# Why does side interference on a flash word line depend on the victim's level, and how does it scale?

**Question**

All bit lines of my flash word line are programmed in one operation. The cells start from one erased level and rise together, and each is inhibited when it verifies at one of $M$ equally likely levels spaced by $D$. Each cell couples to its left and right neighbours with a ratio $g_x$.

A neighbour rises by $(M-1)D/2$ on average, so I expected a mean shift $g_x(M-1)D$ for every cell. Why is the mean for a victim at level $l$ instead $g_xD(M-1-l)(M-l)/M$? What are its limits, corrections and crossovers, and how large is it for the erased state with two bits per cell?

**Answer**

Verification absorbs the coupling that arrives before the victim is inhibited, and the coupling that arrives later remains as a shift. Your estimate applies to the erased state, which is inhibited from the start. Both expressions are first-order terms in $g_x$.

## Model

Write $g=g_x$, measure thresholds from the erased level, and call $W=(M-1)D$ the window. The premises are these.

1. The word line is infinite. The targets $l_i$ are independent and uniform on $0,\dots,M-1$, with $M\ge2$.
2. If $u_i$ is the threshold shift due to a cell's own charge, its sensed threshold is $V_i=u_i+g(u_{i-1}+u_{i+1})$, with constant $0<g<1/2$. Other word lines keep their charge, and no charge leaks.
3. All uninhibited cells follow one continuous ramp, $u_i=s$, starting at $s=0$.
4. Verification is free of noise. Cell $i$ is inhibited at the ramp value $s_i$ at which $V_i$ reaches $l_iD$, and keeps $u_i=s_i$ afterwards. An erased cell has $s_i=0$.

At ramp value $s$, neighbour $j$ holds $u_j=\min(s,s_j)$. The inhibit condition is therefore

$$s_i+g\sum_{j=i\pm1}\min(s_i,s_j)=l_iD. \tag{1}$$

The final threshold is $s_i+g(s_{i-1}+s_{i+1})$. Subtracting (1) gives the later side interference,

$$\delta_i=g\sum_{j=i\pm1}(s_j-s_i)_+ , \tag{2}$$

where $(y)_+=\max(y,0)$. The shift is never negative, and a neighbour contributes the part of its rise that comes after the victim has stopped.

## Dimensional analysis

Equations (1) and (2) contain no time, so the ramp speed drops out. They contain one voltage, $D$, and multiplying it by a constant multiplies every $s_i$ and $\delta_i$ by that constant. The mean shift must have the form

$$\langle\delta\rangle_l=D\,f(g,M,l).$$

Stretching the window thus leaves the ratio of interference to spacing unchanged, and $D$ has no crossover of its own. A read noise $\sigma$ and an extra erase depth $E$, both introduced below, add the ratios $\sigma/D$ and $E/D$.

## First order in the coupling

Equation (1) gives $0\le l_iD-s_i\le2gW$. Replacing each $s_i$ in (2) by $l_iD$ changes each of the two brackets by at most $2gW$, and hence changes $\delta_i$ by at most $4g^2W$.

Let $n=M-1-l$ count the levels above the victim. After the replacement, a neighbour with target $m$ contributes $gD(m-l)_+$. The factor $(m-l)_+$ takes each of the values $1,\dots,n$ with probability $1/M$ and is zero otherwise. Its mean is $n(n+1)/(2M)$ and its mean square is $n(n+1)(2n+1)/(6M)$.

Adding two independent neighbours gives the first-order mean $\mu_l$ and standard deviation $w_l$:

$$\boxed{\mu_l=gD\,\frac{n(n+1)}{M}=g_xD\,\frac{(M-1-l)(M-l)}{M}} \tag{3}$$

$$w_l^2=g^2D^2\left[\frac{n(n+1)(2n+1)}{3M}-\frac{n^2(n+1)^2}{2M^2}\right]. \tag{4}$$

The mean is quadratic in $n$ because a neighbour lies higher with probability $n/M$, and then has on average $(n+1)D/2$ left to rise. For the erased state,

$$\mu_0=gW,\qquad w_0=gD\sqrt{\frac{M^2-1}{6}}. \tag{5}$$

The error bound $4g^2W$ is small compared with (3) when $4g\ll n(n+1)/[M(M-1)]$. At the top level (3) vanishes, and the shift is at most $4g^2W$. The next two sections concern the first-order terms, so they take $g\to0$ before any limit in $M$.

## Low and high levels

**Near the erased state.** Multiplying out (3) gives

$$\frac{\mu_l}{\mu_0}=1-\frac{(2M-1)\,l}{M(M-1)}+\frac{l^2}{M(M-1)}.$$

For $l\ll M$ the leading correction is a linear decrease. Treating $l$ as continuous, the ratio reaches one half at

$$l_{1/2}=\frac{2M-1-\sqrt{2M^2-2M+1}}{2},$$

which approaches $(1-1/\sqrt2)(M-\tfrac12)$ for large $M$.

Since $\mu_l-\mu_{l+1}=2gDn/M$, the means of levels $l$ and $l+1$ end up separated by $D(1-2gn/M)$. The separation next to the erased state is compressed most.

**Near the top.** The probability that at least one neighbour lies higher is $2n/M-n^2/M^2$. For $n\ll M$ most victims therefore receive no first-order shift, and the mean comes from a small fraction of the cells. Dividing (4) by the square of (3) gives

$$\frac{w_l^2}{\mu_l^2}=\frac{M(2n+1)}{3n(n+1)}-\frac12 . \tag{6}$$

The first term dominates for $n\ll M$, and $-1/2$ is its correction.

**Crossover.** The spread equals the mean when $9n(n+1)=2M(2n+1)$, that is, at

$$n_*=\frac{4M-9+\sqrt{16M^2+81}}{18}=\frac{4M}{9}-\frac12+O(1/M).$$

Levels with $n>n_*$ are displaced by more than their standard deviation. Levels with $0<n<n_*$ are displaced by less.

## Few and many levels

For $M=2$, equation (3) gives $\mu_0=gD$ and $\mu_1=0$, so the whole first-order shift falls on the erased state.

For large $M$, hold $W$ fixed and label the victim by its position $x=l/(M-1)$ in the window. Substituting $n=(M-1)(1-x)$ turns (3) into

$$\mu_l=gW\left[(1-x)^2+\frac{x(1-x)}{M}\right]. \tag{7}$$

The limit is a parabola, and the expansion ends with the $1/M$ term. Below the top level the second term divided by the first is $l/(Mn)$, which is less than $1/n$. The parabola therefore holds for $n\gg1$. One level below the top the ratio is $(M-2)/M$, so the two terms become equal there as $M$ grows.

At fixed window the erased mean $gW$ is independent of $M$. Its spread is

$$w_0=gW\sqrt{\frac{M+1}{6(M-1)}}=\frac{gW}{\sqrt6}\left[1+\frac1M+O(M^{-2})\right].$$

Both stay finite while the spacing $W/(M-1)$ shrinks, so the parameter that compares interference with spacing is $g(M-1)$.

Averaging (3) over all levels gives $gW(M+1)/(3M)$. This is one half of your estimate for $M=2$ and tends to one third for large $M$. Verification absorbs the rest.

## Weak and strong coupling

**The second-order term for the erased state.** Let a neighbour of an erased victim have target $m$ and stop at $s$. Let the next cell outward have target $m'$ and stop at $s'$. The victim holds no programmed charge, so (1) reduces to

$$s+g\min(s,s')=mD.$$

Hence $mD/(1+g)\le s\le mD$, and for every allowed $g$

$$\frac{gW}{1+g}\le\langle\delta\rangle_0\le gW.$$

For the next order, replace $\min(s,s')$ by $D\min(m,m')$, which overestimates it by at most $2gW$. The probability that $\min(m,m')\ge k$ is $(M-k)^2/M^2$. Summing over $k=1,\dots,M-1$ gives the mean $(M-1)(2M-1)/(6M)$. Then $\langle\delta\rangle_0=2g\langle s\rangle$ becomes

$$\langle\delta\rangle_0=gW\left[1-\frac{2M-1}{3M}\,g\right]+R,\qquad 0\le R\le4g^3W. \tag{8}$$

The correction is negative because the neighbour's own verification counts the coupling from the next cell, so the neighbour stops with less charge. Its coefficient runs from $1/2$ at $M=2$ to $2/3$ at large $M$.

**All orders for two levels.** For $M=2$ a programmed neighbour is the end of a run of programmed cells. The run has length one, two, or at least three with probabilities $1/2$, $1/4$ and $1/4$. In the first two cases (1) gives $s=D$ and $s=D/(1+g)$. In the third, the interior cells stop first, at $D/(1+2g)$, and the end cell stops at $D(1+g)/(1+2g)$. Each neighbour is programmed with probability $1/2$, so

$$\langle\delta\rangle_0=gD\left[\frac12+\frac{1}{4(1+g)}+\frac{1+g}{4(1+2g)}\right].$$

The bracket expands as $1-g/2+O(g^2)$, in agreement with (8).

**Closing of the gap.** No cell has $s_i>W$, so an erased cell shifts by at most $2gW$. It reaches this value when both neighbours have the top target and both next cells are erased. A level-1 cell between erased neighbours ends at $D$, the lowest threshold of its level. To all orders in $g$, the gap between the two distributions is therefore

$$G=D-2gW=D\,[1-2g(M-1)]. \tag{9}$$

It closes at

$$g_c=\frac{1}{2(M-1)},\qquad\text{or}\qquad M_c=1+\frac{1}{2g}.$$

Beyond this point no fixed read reference separates levels 0 and 1 for all data patterns. A programmed victim has $s_i>0$ and shifts by less than $2gW$, so the erased gap is the first to close. At $g_c$ the relative correction in (8) is $(2M-1)/[6M(M-1)]$, which is at most $1/4$. The gap thus closes before the second-order term rivals the first.

## Interference against read noise

Let a later read add independent noise of zero mean and standard deviation $\sigma$. Variances add, so with (5) the erased state has the width

$$w_{\rm tot}=\sigma\sqrt{1+\frac{g^2}{g_\sigma^2}},\qquad g_\sigma=\frac{\sigma}{D}\sqrt{\frac{6}{M^2-1}}.$$

The two regimes are

$$w_{\rm tot}\simeq\sigma\left(1+\frac{g^2}{2g_\sigma^2}\right)\quad(g\ll g_\sigma),\qquad w_{\rm tot}\simeq w_0\left(1+\frac{g_\sigma^2}{2g^2}\right)\quad(g\gg g_\sigma).$$

Below the crossover $g_\sigma$ the mean moves linearly in $g$ while the width grows quadratically. Above it both are linear in $g$. The range $g_\sigma<g<g_c$, in which interference dominates the width but the noise-free gap is open, exists when $\sigma/D<\sqrt{(M+1)/[24(M-1)]}$.

## Shallow and deep erase

Now move every programmed level to $lD+E$ above the erased level, with $E\ge0$. Differences between programmed levels are unchanged, so (3) still holds for $l\ge1$. A neighbour of an erased victim rises by an additional $E$ with probability $(M-1)/M$. To first order in $g$,

$$\mu_0(E)=gW\left(1+\frac{2E}{MD}\right)=2gE\,\frac{M-1}{M}\left(1+\frac{MD}{2E}\right). \tag{10}$$

The first form shows the correction for small $E$, and the second shows it for large $E$. The crossover is at $E_*=MD/2$. Well above it, the leading term counts whether a neighbour is programmed, whatever its level.

The argument for (9) now gives

$$G(E)=D+E-2g(W+E)=G+(1-2g)E.$$

Since $g<1/2$, a deeper erase widens the gap even though it increases the shift.

## The erased state in a two-bit page

Take $M=4$ and $E=0$. The assumed model values are $D$ = 1.5 V, $g$ = 0.04 and $\sigma$ = 50 mV, and the results below belong to this model. The window is 4.50 V and the unit of shift is $gD$ = 60 mV. The first-order values are:

| Level $l$ | $\mu_l/(gD)$ | Mean $\mu_l$ (mV) | Spread $w_l$ (mV) | Largest shift $2gnD$ (mV) |
|---|---|---|---|---|
| 0 (erased) | 3 | 180 | 94.9 | 360 |
| 1 | 3/2 | 90 | 70.4 | 240 |
| 2 | 1/2 | 30 | 36.7 | 120 |
| 3 | 0 | 0 | 0 | 0 |

The erased shift is $gD$ times the sum of the two neighbours' targets. It takes the values $0,gD,\dots,6gD$ with weights $1,2,3,4,3,2,1$ out of 16.

**Level.** The mean is halved at $l_{1/2}=1$. Spread and mean cross at $n_*$ = 1.41, between levels 1 and 2, so the erased state is displaced by more than its spread.

How much of your estimate $gW$ remains at each level? The plot shows the first-order mean (3) and spread (4) for $M=4$, $D$ = 1.5 V and $g$ = 0.04, with $l$ treated as continuous and the means of the four actual levels marked. The mean equals $gW$ = 180 mV only for the erased state, drops below the spread at $l=M-1-n_*$ = 1.59, and vanishes together with it at the top level.

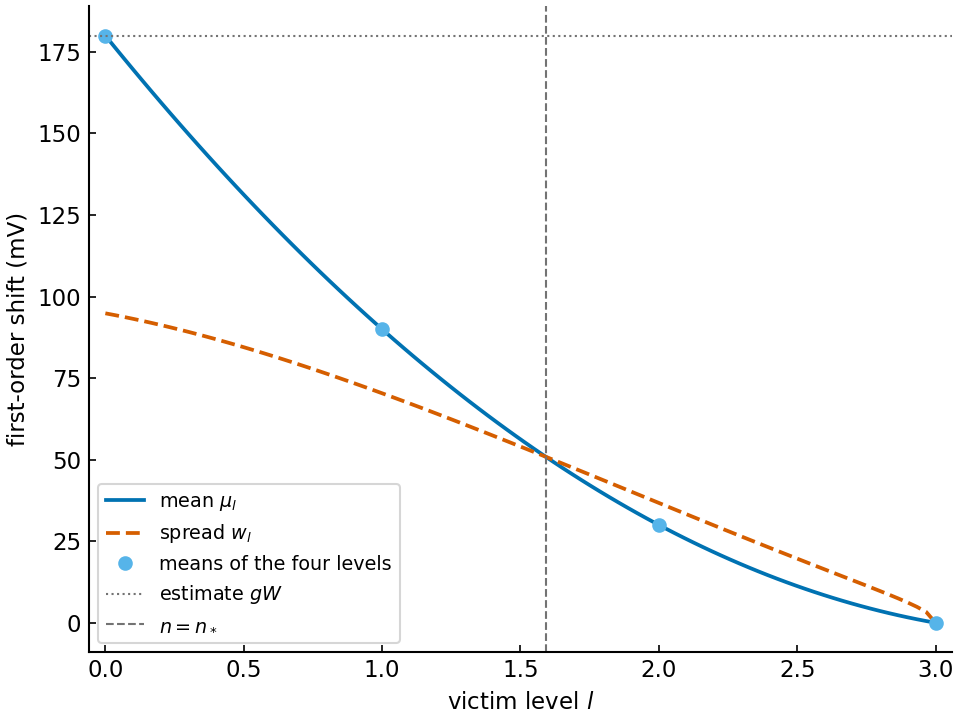

**Coupling.** The second-order term in (8) lowers the erased mean by 2.33 percent. With the bound on $R$, the mean to all orders lies between 175.8 mV and 177.0 mV. The gap is $G$ = 1.14 V, and it would close at $g_c$ = 0.167.

**Noise.** The crossover is $g_\sigma$ = 0.0211, so the assumed coupling lies between $g_\sigma$ and $g_c$. The total erased width is 107 mV, and interference supplies 78.3 percent of its variance.

**Erase depth.** The crossover is $E_*$ = 3 V. An assumed extra depth of 1.5 V raises the first-order erased mean to 270 mV and widens the gap to 2.52 V.

**Number of levels.** With $E=0$ and the same window and coupling, the first-order erased mean stays at 180 mV, and $M_c$ = 13.5. Three bits per cell leave a gap of 283 mV. With four bits, the erased distribution and level 1 overlap by 60 mV before any read noise is added.